# Prediction: the same contact at 600 K

The figure describes a model metal–semiconductor contact with parabolic bands. An electron can cross only through a shaded state, and each wavevector along the contact acts as one channel per spin.

Now double the temperature and keep both masses fixed. The curves and the shading stay put; only the horizontal $kT$ line moves, to twice its height.

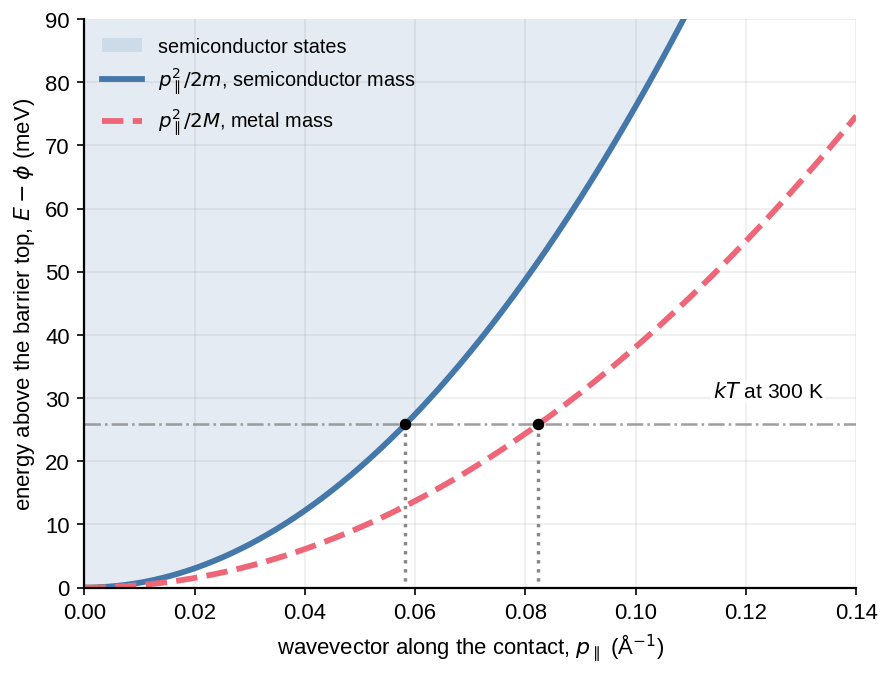

## Where the new dot lands

Follow the right-hand dotted line upwards, past the dashed curve, until it meets the solid one. **I predict the semiconductor's new dot there.** The metal mass is twice the semiconductor mass, so at equal wavevector the solid curve is twice as high as the dashed one.

## Counting channels

Call the dot's wavevector $p_T$. The contact is a plane, so $p_T$ is the radius of a disc. High-energy channels fade out gradually, but their Boltzmann-weighted total equals that of a fully counted disc:

$$N=\frac{2}{(2\pi)^2}\,\pi p_T^2=\frac{p_T^2}{2\pi}$$

per unit area, spin included. Put in your reading for 600 K: you should find about one thermally accessible channel per 9 nm² of contact. The left-hand dot gives the 300 K value, half as dense.